# Second-order curvature of an intersection seam and the intersection-space Hessian

## 1. Premises and conventions

I consider two electronic states of a molecule with clamped nuclei and $n\ge 3$ internal coordinates $Q$. The coordinates are displacements from a reference geometry and have the dimension of length. They are orthonormal in a fixed Euclidean metric, to which every angle, projection and curvature below refers. I assume the following.

1. The electronic Hamiltonian is real, with no spin-orbit coupling and no magnetic field.
2. Near $Q=0$ the two states are separated in energy from all others. The space they span has a real orthonormal basis, which I call diabatic, in which the Hamiltonian matrix $W(Q)$ has three continuous derivatives.
3. The two states are degenerate at $Q=0$.
4. At $Q=0$ the gradients of the half difference and of the coupling, defined next, are linearly independent. This is what I mean by a conical intersection.

I write the matrix as

$$W=\begin{pmatrix}M+D&C\\ C&M-D\end{pmatrix},\tag{1}$$

where $M$ is the mean of the diagonal elements, $D$ is their half difference and $C$ is the coupling. The characteristic equation is $(E-M)^2=D^2+C^2$, so the two adiabatic sheets are

$$E_\pm=M\pm\sqrt{D^2+C^2}.\tag{2}$$

Because $D$ and $C$ are real, the sheets touch if and only if $D=0$ and $C=0$. The set of these geometries is the seam, and the common energy on it is $M$. The square root in (2) is not differentiable at the origin, so I expand the three smooth functions $M$, $D$ and $C$ instead of the sheets.

## 2. Axes adapted to the intersection

I first use the freedom to rotate the two basis states. With

$$R=\begin{pmatrix}\cos\theta&-\sin\theta\\ \sin\theta&\cos\theta\end{pmatrix},$$

the matrix $R^{T}WR$ again has the form (1), with the same $M$ and with

$$D'=D\cos2\theta+C\sin2\theta,\qquad C'=-D\sin2\theta+C\cos2\theta.\tag{3}$$

Let $a=\nabla D$ and $b=\nabla C$ at the origin. For constant $\theta$ the rotated gradients have the scalar product

$$a'\cdot b'=\tfrac12\left(|b|^2-|a|^2\right)\sin4\theta+(a\cdot b)\cos4\theta .$$

This takes opposite values at $\theta=0$ and $\theta=\pi/4$, so it vanishes somewhere in that closed interval. I choose that angle and drop the primes. The two gradients are now orthogonal, and by premise 4 neither is zero.

I put the $x$ axis along $\nabla D$ and the $y$ axis along $\nabla C$, and I call the lengths of these gradients $g>0$ and $h>0$. The $xy$ plane is the branching plane. The other $n-2$ orthonormal coordinates form the vector $z$ and span the intersection space. Taylor's theorem gives

$$\begin{aligned}
M&=E_0+s_xx+s_yy+s_z\cdot z+\tfrac12z^{T}Sz+r_M,\\
D&=gx+\tfrac12z^{T}Gz+r_D,\\
C&=hy+\tfrac12z^{T}H_cz+r_C.
\end{aligned}\tag{4}$$

Here $(s_x,s_y,s_z)$ is the gradient of the mean. The symmetric matrices $S$, $G$ and $H_c$ hold the second derivatives of $M$, $D$ and $C$ with respect to $z$ at the origin, which fixes the factors $\tfrac12$. With $\rho^2=x^2+y^2$, each remainder is $O(\rho^2+\rho|z|+|z|^3)$. The remainders thus contain the quadratic terms within the branching plane and those that mix it with $z$. I keep them all in the argument that follows.

## 3. The shape of the seam

At the origin the Jacobian of $(D,C)$ with respect to $(x,y)$ is $\mathrm{diag}(g,h)$, which is invertible. By the implicit function theorem, the solutions of $D=C=0$ near the origin form a graph

$$\Gamma(z)=\big(X(z),\,Y(z),\,z\big),\qquad X(0)=Y(0)=0,$$

where $X$ and $Y$ have three continuous derivatives. The seam therefore has dimension $n-2$, and $z$ serves as a coordinate on it.

I denote derivatives with respect to $z_i$ and $z_j$ by subscripts. For any twice continuously differentiable function $F(Q)$ the chain rule gives

$$\partial_iF(\Gamma)=\nabla F\cdot\Gamma_i,\qquad
\partial_i\partial_jF(\Gamma)=\Gamma_i^{T}(\nabla\nabla F)\,\Gamma_j+\nabla F\cdot\Gamma_{ij}.\tag{5}$$

Both $D(\Gamma)$ and $C(\Gamma)$ vanish identically, and so do their derivatives. At the origin the first formula of (5) then reads $gX_i=0$ for $D$ and $hY_i=0$ for $C$. Hence $\Gamma_i(0)$ is the unit vector along $z_i$: the intersection space is the tangent space of the seam.

The last $n-2$ components of $\Gamma$ are linear in $z$, so $\Gamma_{ij}=(X_{ij},Y_{ij},0)$. At the origin the second formula of (5) becomes

$$\partial_i\partial_jF(\Gamma)=\frac{\partial^2F}{\partial z_i\,\partial z_j}+\frac{\partial F}{\partial x}X_{ij}+\frac{\partial F}{\partial y}Y_{ij}.\tag{6}$$

The second derivatives of $F$ that involve $x$ or $y$ have dropped out, because each is multiplied by a vanishing first derivative of $X$ or $Y$. This is why the remainders in (4) do not enter at second order.

Setting $F=D$ and then $F=C$ in (6), I obtain

$$0=G_{ij}+gX_{ij},\qquad 0=(H_c)_{ij}+hY_{ij}.$$

The Taylor expansions of $X$ and $Y$ are therefore

$$\boxed{X(z)=-\frac{z^{T}Gz}{2g}+O(|z|^3),\qquad Y(z)=-\frac{z^{T}H_cz}{2h}+O(|z|^3).}\tag{7}$$

To express this as a curvature, I take a unit vector $u$ in the intersection space and abbreviate $S_u=u^{T}Su$, $G_u=u^{T}Gu$ and $H_u=u^{T}H_cu$. At $t=0$ the curve $\Gamma(tu)$ has unit velocity, and its acceleration $(-G_u/g,\,-H_u/h,\,0)$ is perpendicular to the tangent space. The length of this acceleration is the normal curvature of the seam in the direction $u$:

$$\kappa(u)=\sqrt{\frac{G_u^2}{g^2}+\frac{H_u^2}{h^2}}.\tag{8}$$

On the straight tangent line $x=y=0$, $z=tu$, equations (2) and (4) give

$$E_+-E_-=d_u\,t^2+O(|t|^3),\qquad d_u=\sqrt{G_u^2+H_u^2}.\tag{9}$$

Comparing (8) with (9), I see that the gap opens quadratically along a tangent if and only if the seam has nonzero normal curvature in that direction. The displacement (7) in the branching plane closes this gap again.

## 4. The energy along the seam

The seam energy is $E_{\rm s}(z)=M(\Gamma(z))$. By the first formula of (5), its gradient at the origin is $s_z$. I call the origin a critical point of the seam when $s_z=0$. This condition places no restriction on $s_x$ and $s_y$.

For the second derivatives I set $F=M$ in (6) and insert $X_{ij}=-G_{ij}/g$ and $Y_{ij}=-(H_c)_{ij}/h$:

$$\partial_i\partial_jE_{\rm s}=S_{ij}+s_xX_{ij}+s_yY_{ij}=S_{ij}-\frac{s_x}{g}G_{ij}-\frac{s_y}{h}(H_c)_{ij}.$$

At a critical point, under premises 1 to 4, I therefore have

$$\boxed{E_{\rm s}(z)=E_0+\tfrac12z^{T}Kz+O(|z|^3),\qquad K=S-\frac{s_x}{g}\,G-\frac{s_y}{h}\,H_c.}\tag{10}$$

The matrix $K$ is the intersection-space Hessian. Its first term is the curvature of the mean energy along the tangent. The other two arise because staying on the seam requires a displacement $(X,Y)$ of second order in $z$. That displacement changes the mean energy by $s_xX+s_yY$, which is of the same order as $\tfrac12z^{T}Sz$.

The second-derivative test now applies to $E_{\rm s}$. If $K$ is positive definite, the origin is a strict local minimum of the energy on the seam. If $K$ has a negative eigenvalue, the energy falls along the seam in the direction of the corresponding eigenvector. If it has eigenvalues of both signs, the origin is a saddle point of the seam energy.

## 5. The same matrix from a Lagrangian

A critical point of the seam is a stationary point of $M$ under the constraints $D=0$ and $C=0$. Premise 4 is the condition under which Lagrange's multiplier rule holds. I fix the signs of the multipliers by writing

$$L=M-\lambda_xD-\lambda_yC.$$

From (4), the gradient at the origin is

$$\nabla L=(s_x-\lambda_xg,\;\;s_y-\lambda_yh,\;\;s_z).$$

It vanishes if and only if $s_z=0$ and

$$\lambda_x=\frac{s_x}{g},\qquad\lambda_y=\frac{s_y}{h}.\tag{11}$$

With the multipliers held at these values, the $zz$ block of $\nabla\nabla L$ is $S-\lambda_xG-\lambda_yH_c$, which is $K$. Formula (5) shows why the two routes agree. On the seam $L$ equals $M$, so either function may be used for $F$. With $F=L$ the term $\nabla F\cdot\Gamma_{ij}$ is zero, and the Hessian of $L$ taken between tangent vectors is the whole second derivative.

I can state this without the adapted axes. Let $J$ be the $2\times n$ matrix whose rows are $\nabla D$ and $\nabla C$ at the origin. By premise 4, $JJ^{T}$ is invertible. Stationarity means $\nabla M=J^{T}\lambda$, and multiplying by $J$ solves for $\lambda$. I define a matrix $P$ alongside it:

$$\lambda=(JJ^{T})^{-1}J\,\nabla M,\qquad P=\mathbb 1-J^{T}(JJ^{T})^{-1}J.\tag{12}$$

Since $PJ^{T}=0$, and $Pv=v$ whenever $Jv=0$, $P$ is the orthogonal projector onto the intersection space. In the adapted axes it removes the $x$ and $y$ rows and columns, so

$$P\,(\nabla\nabla L)\,P=\begin{pmatrix}0_{2\times2}&0\\0&K\end{pmatrix}.\tag{13}$$

The projected Lagrangian Hessian thus has two zero eigenvalues belonging to the branching plane, and its other $n-2$ eigenvalues are those of $K$.

## 6. Independence of the basis and of the seam coordinates

Premise 2 leaves the basis free up to a rotation by a smooth angle $\theta(Q)$ and a change of sign of one state. The change of sign reverses $C$ and $\lambda_y$ together and leaves $L$ as it was. I split the rotation into its value at the origin and a part that vanishes there.

For the constant part, (3) multiplies the pair $(D,C)$ by an orthogonal $2\times2$ matrix $T$. Then $J\to TJ$, and (12) gives $\lambda\to T\lambda$ with $P$ unchanged. The scalar product $\lambda_xD+\lambda_yC$ is preserved, and so are $L$ and (13).

For the remaining part I write $\theta=\tau\cdot Q+O(|Q|^2)$ with a constant vector $\tau$. Expanding (3) gives

$$D'=D+2(\tau\cdot Q)\,hy+O(|Q|^3),\qquad C'=C-2(\tau\cdot Q)\,gx+O(|Q|^3).$$

Each new quadratic term contains a factor $x$ or $y$ and so belongs to the remainders in (4). The quantities $g$, $h$, $G$ and $H_c$ are unchanged. Equations (7) and (10) therefore hold without any requirement that the derivative coupling between the basis states vanish.

Next I change the coordinates on the seam to $w$, with a smooth map $z(w)$, $z(0)=0$, whose Jacobian $A$ at the origin is invertible. The chain rule gives

$$\frac{\partial^2E_{\rm s}}{\partial w_k\,\partial w_l}=(A^{T}KA)_{kl}+s_z\cdot\frac{\partial^2z}{\partial w_k\,\partial w_l}.$$

At a critical point the last term vanishes. By Sylvester's law of inertia, the numbers of positive, negative and zero eigenvalues are then the same in all such coordinates. When $s_z\neq0$, the last term can be given any symmetric value by the choice of $z(w)$, which is why I state (10) at a critical point.

## 7. The role of the tilt of the cone

The multipliers also describe the shape of the cone. In the branching plane I put $p=(gx,hy)$, and (2), (4) and (11) give

$$E_\pm=E_0+\lambda\cdot p\pm|p|+O(\rho^2).$$

If $|\lambda|<1$, the upper sheet rises and the lower sheet falls in every direction of this plane, and I call the intersection peaked. If $|\lambda|>1$, both sheets fall when $p$ points along $-\lambda$, and I call it sloped.

Along a tangent line at a critical point the sheets are

$$E_\pm=E_0+\tfrac12(S_u\pm d_u)\,t^2+O(|t|^3).\tag{14}$$

The Cauchy-Schwarz inequality gives $|\lambda_xG_u+\lambda_yH_u|\le|\lambda|\,d_u$, so

$$S_u-|\lambda|\,d_u\;\le\;u^{T}Ku\;\le\;S_u+|\lambda|\,d_u.\tag{15}$$

For a peaked intersection, $u^{T}Ku$ therefore lies between the second derivatives of the two sheets along the tangent. If the lower sheet has a positive second derivative along every tangent, a peaked critical point is a minimum of the seam. For a sloped intersection, (15) allows $u^{T}Ku$ to lie below the second derivatives of both sheets.

## 8. Illustration: a model NH₃ seam along the NH₂ coordinates

I build a model with the nuclei of NH₃. Its geometry, state symmetries and parameters are all assumed, so the results below are those of the model and not of the real molecule.

The reference geometry is planar, with one stretched N–H bond and an NH₂ group whose two bonds are equal. It has two mirror planes: the molecular plane $\sigma_1$, and the perpendicular plane $\sigma_2$ that contains the stretched bond. Of the six internal coordinates, five lie in the molecular plane and one leads out of it. I take orthonormal combinations with the following characters.

| Coordinate | Character | Parity under $\sigma_1$ | Parity under $\sigma_2$ |
|---|---|---|---|
| $x$ | stretch of the long N–H bond | even | even |
| $y$ | out-of-plane bend | odd | even |
| $z_1$ | symmetric NH₂ stretch | even | even |
| $z_2$ | NH₂ bend | even | even |
| $z_3$ | antisymmetric NH₂ stretch | even | odd |
| $z_4$ | in-plane NH₂ rock | even | odd |

I assume that the first basis state is even and the second odd under $\sigma_1$, and that both are even under $\sigma_2$. Then $M$ and $D$ are even functions of $y$, while $C$ is odd. It follows that $s_y=0$ and that $C$ vanishes at every planar geometry. Hence $H_c=0$ and $Y=0$: the seam stays planar and bends along $x$.

The reflection $\sigma_2$ reverses $z_3$ and $z_4$. It removes the terms linear in them and splits $S$ and $G$ into an even block $(z_1,z_2)$ and an odd block $(z_3,z_4)$. I assume further that $\nabla D$ points along $x$ and that the origin is a critical point. The model is

$$M=E_0+s_xx+\tfrac12k(x^2+y^2)+\tfrac12z^{T}Sz,\qquad D=gx+\tfrac12z^{T}Gz,\qquad C=hy.$$

The assumed constants are $g$ = 1.2 eV/Å, $s_x$ = 1.8 eV/Å and $k$ = 5 eV/Å². The value of $h>0$ drops out of the results. The assumed matrix elements, in eV/Å², are:

| $ij$ | 11 | 12 | 22 | 33 | 34 | 44 |
|---|---|---|---|---|---|---|
| $S_{ij}$ | 40 | 1 | 4 | 40 | 1 | 1 |
| $G_{ij}$ | 2 | 0.4 | −0.6 | 1 | −0.5 | 0.8 |

The multipliers are $\lambda_x$ = 1.50 and $\lambda_y=0$, so the intersection is sloped and $K=S-\lambda_xG$. On the tangent space $C=0$, so at each point $E_+$ is the larger and $E_-$ the smaller of the diagonal elements $M+D$ and $M-D$ of (1). These two elements have the Hessians $S+G$ and $S-G$ with respect to $z$. Diagonalising the blocks gives these eigenvalues in eV/Å²:

| Matrix | Even, lower | Even, upper | Odd, lower | Odd, upper |
|---|---|---|---|---|
| $S$ | 3.97 | 40.0 | 0.974 | 40.0 |
| $S+G$ | 3.35 | 42.1 | 1.79 | 41.0 |
| $S-G$ | 4.59 | 38.0 | 0.142 | 39.1 |
| $K$ | 4.90 | 37.0 | −0.279 | 38.6 |

Since $S+G$ and $S-G$ are both positive definite, both sheets rise along every tangent line, yet $K$ has one negative eigenvalue. The symmetric geometry is therefore a saddle point of the model seam.

The unit eigenvector of the negative eigenvalue has $u_3$ = −0.0451 and $u_4$ = 0.999, so it is mainly the NH₂ rock. Along it $G_u$ = 0.845 eV/Å², and (8) gives a radius of curvature $1/\kappa$ = 1.42 Å. I take a step $t$ = 0.20 Å in this direction. On the tangent line the gap (9) is 33.8 meV, and the lower sheet lies 2.87 meV above $E_0$. The shift $X$ = −0.0141 Å from (7) restores the degeneracy, and (10) gives $E_{\rm s}-E_0$ = −5.58 meV. In this model (7) has no remainder, so the full seam energy is

$$E_{\rm s}=E_0+\tfrac12z^{T}Kz+\tfrac12kX^2.$$

With the last term included, $E_{\rm s}-E_0$ at the same step is −5.08 meV.

To find the bottom of this descent, I use $z^{T}Gz=-2gX$ on the seam and complete the square. For any number $\mu$,

$$E_{\rm s}-E_0=\tfrac12z^{T}(S-\mu G)z+\tfrac12k(X-x_*)^2-\frac{(s_x-\mu g)^2}{2k},\qquad x_*=-\frac{s_x-\mu g}{k}.$$

I choose $\mu$ as the smallest positive root of $\det(S-\mu G)=0$. It belongs to the odd block and equals 1.17. Since $S$ is positive definite, $S-\mu G$ is then positive semidefinite, with a null vector $v$ for which $v^{T}Gv=v^{T}Sv/\mu>0$. The first two terms are thus nonnegative. Because $\mu<\lambda_x$, $x_*$ is negative, and both terms vanish at

$$z=\pm\,v\,\sqrt{\frac{-2gx_*}{v^{T}Gv}}.$$

These two points are the lowest of the model seam. One has $x$ = −0.0794 Å, $z_3$ = −0.0194 Å and $z_4$ = 0.476 Å, with $y=z_1=z_2=0$, and the other is its mirror image under $\sigma_2$. They lie $(s_x-\mu g)^2/(2k)$ = 15.8 meV below the symmetric saddle point.

A double well appears in the seam energy when I plot it for $z=tu$, with $u$ the eigenvector of the negative eigenvalue of $K$ and the model constants as above, although the lower sheet on the tangent line rises on both sides. The second-order result (10) follows the initial descent, until the term $\tfrac12kX^2$ turns the full curve upward. The two minima come close to the horizontal line 15.8 meV below $E_0$, which marks the lowest energy of the seam, because $u$ is nearly parallel to $v$.

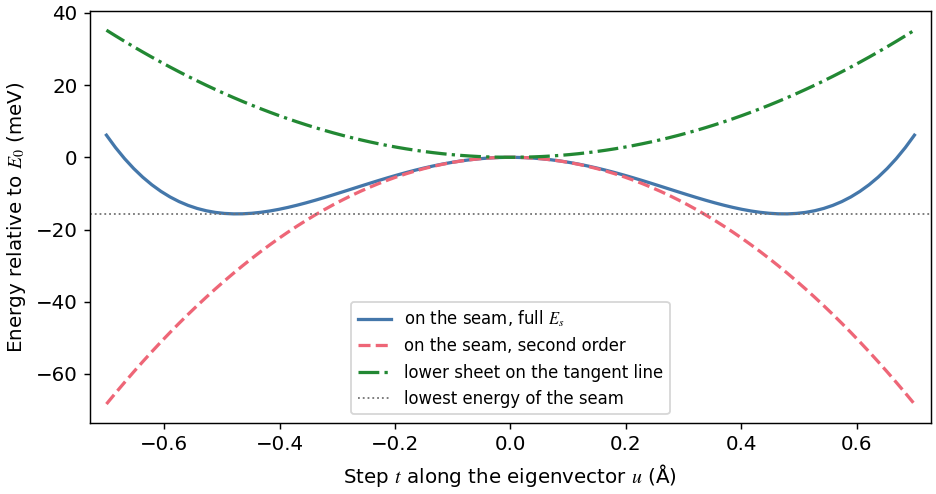

